# Longest unheated gap in a heated exhaust line

## 1. System and claim

**Line.** A steel exhaust pipe carries gas from which NH$_4$Cl can deposit. Heaters hold the pipe wall at $T_h$ on both sides of a flange joint. Between them a bare section of length $g$ loses heat to the room. The question is how long $g$ may be before the wall becomes cold enough for a deposit.

**Symbols.**

- $T_a$: room temperature. $\theta = T - T_a$: wall temperature above the room.
- $T_{dep}$: deposition temperature. Model rule: a deposit forms where the wall is at or below $T_{dep}$, and none forms where it is above.
- $\theta_h = T_h - T_a$, $\theta_d = T_{dep} - T_a$, $r = \theta_h/\theta_d$.
- $k$: thermal conductivity of the wall. $A_w$: cross-section of the wall metal, without the bore.
- $h$: heat-loss coefficient, in power per outer area and per kelvin. $P_o$: outer perimeter.
- $x$: axial position, with $x=0$ at mid-gap. $L = g/2$: half the gap.
- $\operatorname{arccosh}$: the non-negative branch.

**Shared premises.**

1. Steady state.
2. The wall temperature depends on $x$ alone, not on depth in the wall or on angle.
3. $k$, $A_w$, $h$, $P_o$ and $T_{dep}$ are uniform over the gap.
4. The wall is at $T_h$ exactly where the heaters end, $x=\pm L$.
5. The outer surface loses $h\theta$ per unit area. The gas neither heats nor cools the wall.
6. $T_a < T_{dep} < T_h$, hence $r>1$.

**Claim.** With

$$m^2 = \frac{hP_o}{kA_w},$$

the coldest point is mid-gap, at

$$T_{min} = T_a + \frac{T_h - T_a}{\cosh(mg/2)}, \tag{1}$$

and the gap stays free of deposit if and only if

$$g < g_{max} = \frac{2}{m}\operatorname{arccosh}\frac{T_h - T_a}{T_{dep} - T_a}. \tag{2}$$

At $g = g_{max}$ mid-gap sits at $T_{dep}$ and a deposit forms there. So $g_{max}$ is the bound that permissible gaps approach without reaching.

**Why premise 6.** If $T_{dep}\le T_a$, every point with $\theta>0$ is above $T_{dep}$ and no gap is too long. If $T_{dep}\ge T_h$, the wall collects deposit at the heater edge, whatever the gap.

**Model line.** Given: $T_h$ = 150 °C, $T_a$ = 25 °C, outer diameter $D$ = 50 mm, wall thickness $t$ = 2 mm. Assumed: $k$ = 15 W/(m K), $h$ = 10 W/(m² K), $T_{dep}$ = 120 °C. All lengths and temperatures computed below belong to this model.

For a round pipe $P_o = \pi D$ and $A_w = \pi t(D-t)$, so

$$m^2 = \frac{h}{k\,t\,(1 - t/D)}.$$

This gives $A_w$ = 302 mm² and a decay length $1/m$ = 53.7 mm. The temperature ratio is $r$ = 1.316, with $\operatorname{arccosh} r$ = 0.7752. Equation (2) then gives $g_{max}$ = 83.2 mm.

The plot below shows the mid-gap wall temperature from equation (1) against the gap length, with the pipe dimensions, $T_h$, $T_a$, $k$ and $h$ held at the model-line values. The temperature falls steadily from $T_h$ = 150 °C as the gap lengthens and reaches $T_{dep}$ = 120 °C at $g_{max}$. Gaps to the left of this crossing stay free of deposit.

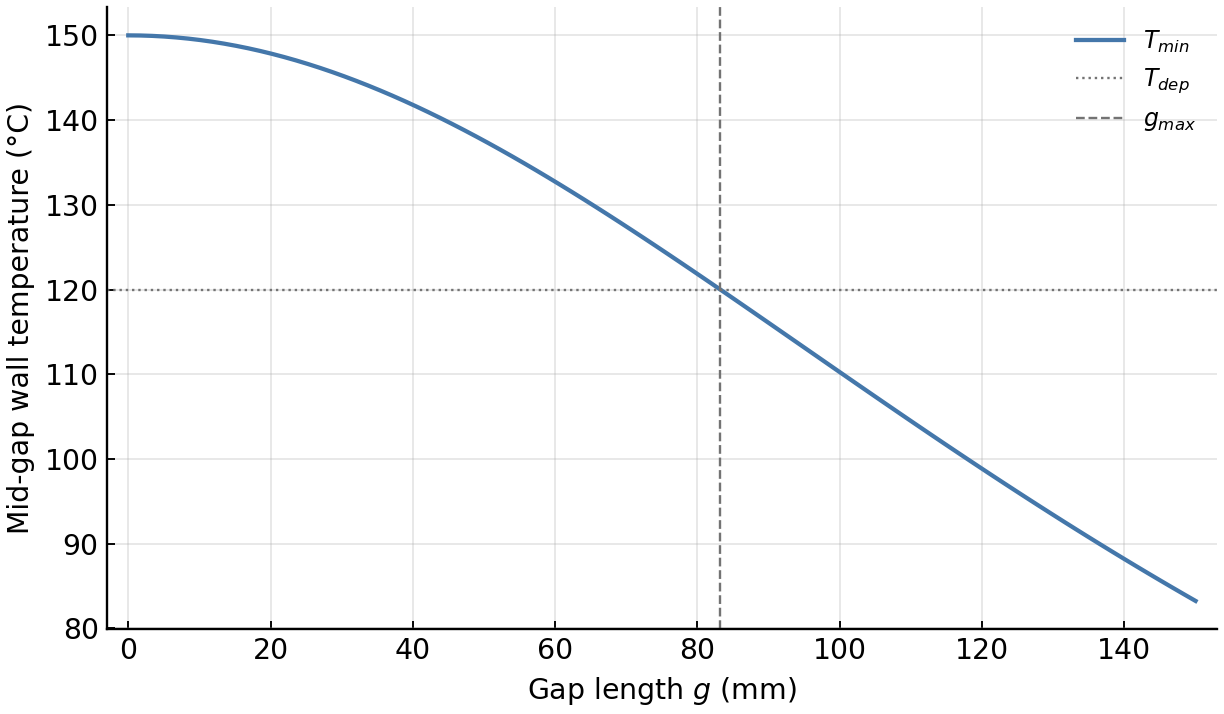

## 2. Route 1: differential heat balance

**Step 1: balance.** Count axial heat flow $Q$ as positive towards $+x$. Fourier's law gives

$$Q(x) = -kA_w\frac{d\theta}{dx}.$$

A slice from $x$ to $x+dx$ gains $Q(x) - Q(x+dx)$ by conduction and loses $hP_o\theta\,dx$ from its outer surface. In steady state the two are equal:

$$-\frac{dQ}{dx} = hP_o\theta \quad\Rightarrow\quad \frac{d^2\theta}{dx^2} = m^2\theta. \tag{3}$$

**Step 2: general solution.** Equation (3) is linear, of second order, with constant coefficient. Its general solution has two constants:

$$\theta = C_1\cosh mx + C_2\sinh mx.$$

**Step 3: heater edges.** The conditions are $\theta(L) = \theta(-L) = \theta_h$.

- Subtract them: $2C_2\sinh mL = 0$. Since $mL>0$, $C_2 = 0$.
- Then $C_1\cosh mL = \theta_h$.

The profile is

$$\theta(x) = \theta_h\frac{\cosh mx}{\cosh mL}. \tag{4}$$

**Step 4: coldest point.** The slope is

$$\frac{d\theta}{dx} = m\theta_h\frac{\sinh mx}{\cosh mL}.$$

It has the sign of $x$. The temperature falls from the left heater to $x=0$ and rises from there to the right heater. The minimum is $\theta(0) = \theta_h/\cosh mL$, which is equation (1).

**Step 5: criterion.** The whole gap is free of deposit exactly when its coldest point is above $T_{dep}$:

$$\frac{\theta_h}{\cosh mL} > \theta_d \iff \cosh mL < r \iff mL < \operatorname{arccosh} r.$$

The last step holds because $\cosh$ increases strictly on $[0,\infty)$. With $L = g/2$ this is equation (2). Each step is an equivalence, so the criterion is both necessary and sufficient.

**Check by total heat.** The outer surface loses

$$hP_o\int_{-L}^{L}\theta\,dx = \frac{2hP_o\theta_h}{m}\tanh mL.$$

The two heater edges conduct in

$$2kA_w\left.\frac{d\theta}{dx}\right|_{L} = 2kA_w m\,\theta_h\tanh mL.$$

They agree because $hP_o = kA_wm^2$. At $g = g_{max}$, $\cosh mL = r$ and $\tanh mL = \sqrt{1 - 1/r^2}$, so the power drawn through the edges is

$$2kA_wm\sqrt{\theta_h^2 - \theta_d^2}.$$

For the model line this is 13.7 W.

**Gaps of given length.** Equation (1) gives:

| Gap (mm) | Mid-gap wall (°C) | Deposit |
|---|---|---|
| 40 | 141.8 | no |
| 80 | 121.8 | no |
| 120 | 98.84 | yes |

## 3. Route 2: ladder of wall pieces

This route writes heat balances for finite pieces, solves them in closed form, and then shrinks the pieces. It uses no differential equation.

**Step 1: ladder.** Divide each half of the gap into $N$ equal steps $\delta = L/N$. Place nodes at $x_j = j\delta$, with $j = -N,\dots,N$. The end nodes are at the heater edges: $\theta_{\pm N} = \theta_h$. Each inner node stands for the piece of wall of length $\delta$ centred on it.

- Conductance between neighbouring nodes: $K = kA_w/\delta$.
- Conductance from a node to the room: $H = hP_o\delta$.
- Their ratio: $H/K = m^2\delta^2$.

**Step 2: balance.** For each inner node, heat from its two neighbours equals heat lost to the room:

$$K(\theta_{j+1} - \theta_j) + K(\theta_{j-1} - \theta_j) = H\theta_j,$$

$$\theta_{j+1} + \theta_{j-1} = (2 + m^2\delta^2)\,\theta_j. \tag{5}$$

**Step 3: one solution, and it is symmetric.** Let $d_j$ be the difference of two solutions with the same end values. It obeys (5) and vanishes at both ends. Suppose its largest value is positive, at an inner node $j$. Then

$$d_{j+1} + d_{j-1} \le 2d_j < (2 + m^2\delta^2)d_j,$$

which contradicts (5). The same argument for $-d_j$ excludes a negative smallest value. So $d_j = 0$ throughout, and the solution is unique. Reversing the order of the nodes turns a solution into a solution with the same end values. By uniqueness $\theta_{-j} = \theta_j$.

**Step 4: march out from the centre.** At $j=0$, symmetry turns (5) into

$$\theta_1 = \left(1 + \tfrac12m^2\delta^2\right)\theta_0.$$

Define $\mu>0$ by

$$2\sinh\frac{\mu}{2} = m\delta. \tag{6}$$

Since $\cosh\mu = 1 + 2\sinh^2(\mu/2)$, this means $2 + m^2\delta^2 = 2\cosh\mu$. Hence $\theta_1 = \theta_0\cosh\mu$. The identity

$$\cosh(j+1)\mu + \cosh(j-1)\mu = 2\cosh\mu\,\cosh j\mu$$

carries the form from nodes $j-1$ and $j$ to node $j+1$. By induction

$$\theta_j = \theta_0\cosh j\mu. \tag{7}$$

The end condition $\theta_N = \theta_h$ fixes

$$\theta_0 = \frac{\theta_h}{\cosh N\mu}.$$

By (7) the temperature rises with $|j|$, so the centre node is the coldest.

**Step 5: criterion for the ladder.** The centre is above $T_{dep}$ exactly when $\cosh N\mu < r$, that is, when $\mu < a/N$ with $a = \operatorname{arccosh} r$. By (6) this is $m\delta < 2\sinh(a/2N)$. Since $g = 2N\delta$, the ladder permits

$$g < g_N = \frac{4N}{m}\sinh\frac{a}{2N}. \tag{8}$$

**Step 6: shrink the pieces.** Put $y = a/2N$. Then

$$g_N = \frac{2a}{m}\,\frac{\sinh y}{y}, \qquad \frac{\sinh y}{y} = 1 + \frac{y^2}{6} + \frac{y^4}{120} + \dots$$

As $N\to\infty$, $y\to0$ and

$$g_N \to \frac{2a}{m} = \frac{2}{m}\operatorname{arccosh} r,$$

which is the bound in (2).

For the mid-gap temperature keep $g$ fixed. Equation (6) gives $N\mu = 2N\operatorname{arcsinh}(mg/4N)$, which tends to $mg/2$. So $\theta_0\to\theta_h/\cosh(mg/2)$, which is (1).

At $g=g_{max}$ this limit equals $\theta_d$. The strict inequality in (2) therefore follows from (1) and the deposition rule, as $\cosh$ is strictly increasing.

**Direction of approach.** All coefficients in the series for $\sinh y/y$ are positive, so $g_N$ decreases as $N$ grows. Every finite ladder permits too long a gap. The leading relative excess is $a^2/(24N^2)$, so doubling $N$ divides it by four to leading order.

| $N$ | $g_N$ (mm) | Excess over $g_{max}$ (%) |
|---|---|---|
| 1 | 85.30 | 2.5 |
| 2 | 83.72 | 0.63 |
| 4 | 83.33 | 0.16 |
| 8 | 83.23 | 0.039 |
| limit | 83.20 | 0 |

## 4. What each route assumes

**Both.** Premises 1 to 6. Agreement of the routes confirms the mathematics that leads from these premises to (2). It does not test the premises or the assumed values of $k$, $h$ and $T_{dep}$.

**Route 1 alone.**

- $\theta(x)$ is twice differentiable inside the gap and continuous up to the heater edges.
- Fourier's law holds at each point.
- The general solution of a linear second-order equation is taken as known.

**Route 2 alone.**

- Heat passes between neighbouring nodes in proportion to their temperature difference and in inverse proportion to their distance.
- One temperature per piece sets that piece's loss to the room.
- The wall temperature is the limit of the node temperatures as $N\to\infty$.
- No derivative of $\theta$ is needed. Uniqueness and symmetry are proved from the balances.

### Premise 3: the assumed values

From (2), $g_{max}$ scales as $\sqrt{kA_w/(hP_o)}$. Four times the loss coefficient halves the permissible gap. For the deposition temperature,

$$\frac{dg_{max}}{dT_{dep}} = -\frac{2}{m}\,\frac{\theta_h}{\theta_d\sqrt{\theta_h^2 - \theta_d^2}}.$$

In the model line each kelvin added to $T_{dep}$ shortens the bound by 1.74 mm, to first order.

**Uneven $T_{dep}$.** Insert its largest value in the gap. If the coldest wall point is above that value, every point is above its local $T_{dep}$.

**Uneven $h$.** Insert its largest value. Proof with the ladder: let $\hat\theta_j$ be the solution for the largest loss conductance $\hat H$, $\theta_j$ that for the true $H_j\le\hat H$, and $d_j = \theta_j - \hat\theta_j$. Subtracting the balances gives

$$K(d_{j+1} + d_{j-1} - 2d_j) = H_jd_j - (\hat H - H_j)\hat\theta_j.$$

At a negative minimum of $d_j$ the left side is at least zero. The right side is negative, since $\hat\theta_j>0$ by (7). So no $d_j$ is negative, and the true wall is nowhere colder than the calculated one.

### Premise 3: the flange collar

A flange adds outer surface at the joint. Let the joint be at mid-gap. Let the collar add an exposed area $S$ with the same $h$, take the wall temperature at $x=0$, and have no axial length. Equation (3) still holds on each side, but the two sides now feed the collar:

$$2kA_w\left.\frac{d\theta}{dx}\right|_{0^+} = hS\,\theta(0).$$

For $x\ge0$ the solution is

$$\theta = \theta(0)\,(\cosh mx + \gamma\sinh mx), \qquad \gamma = \frac{hS}{2kA_wm}.$$

It rises with $x$, so mid-gap is still the coldest point. The criterion becomes

$$\cosh mL + \gamma\sinh mL < r.$$

Put $w = e^{mL}$. The limiting case is

$$(1+\gamma)w^2 - 2rw + (1-\gamma) = 0.$$

At $w=1$ the left side is $2-2r<0$, and its leading coefficient is positive. So one root exceeds 1, and it gives

$$g_{max}^{collar} = \frac{2}{m}\ln\frac{r + \sqrt{r^2 - 1 + \gamma^2}}{1+\gamma}. \tag{9}$$

For $\gamma=0$ this returns (2), since $\operatorname{arccosh} r = \ln(r + \sqrt{r^2-1})$. For $\gamma>0$ the bound is shorter, because $\gamma\sinh mL$ adds to the left side of the criterion.

With an assumed $S$ = 100 cm², $\gamma$ = 0.593 and the bound drops from 83.2 mm to 42.0 mm. For a gap that contains such a collar, (9) replaces (2).

**Joint resistance.** Let the joint also resist axial heat flow, with half of the collar on each side of it. In the symmetric profile each side feeds its own half, and no heat crosses the mid-plane. The temperature step across the joint is resistance times heat flow, hence zero. The resistance leaves (2) and (9) unchanged.

### Premise 5: heat from the gas

Let the gas give the wall a heat $q_j$ per unit length at node $j$. Let $d_j$ now be the wall temperature with this heat minus that without it. Then $d_{\pm N}=0$ and

$$K(d_{j+1} + d_{j-1} - 2d_j) + q_j\delta = Hd_j.$$

- **Gas heats the wall, $q_j\ge0$ throughout.** At a negative minimum of $d_j$ the left side would be at least zero and the right side negative. So $d_j\ge0$: the wall is nowhere colder than calculated, and $g<g_{max}$ still suffices.
- **Gas cools the wall, $q_j\le0$ throughout.** The same argument with reversed signs gives $d_j\le0$. The condition $g<g_{max}$ remains necessary, but this argument no longer makes it sufficient.

### Premise 4: the heater edges

If the wall at both edges is at $T_e$, where $T_{dep}<T_e<T_h$, both derivations hold with $T_e$ in place of $T_h$. The ratio $r$ falls and the bound shortens. The temperature that belongs in (2) is that of the wall at the end of the heater, and $g$ is the distance between the two heater ends.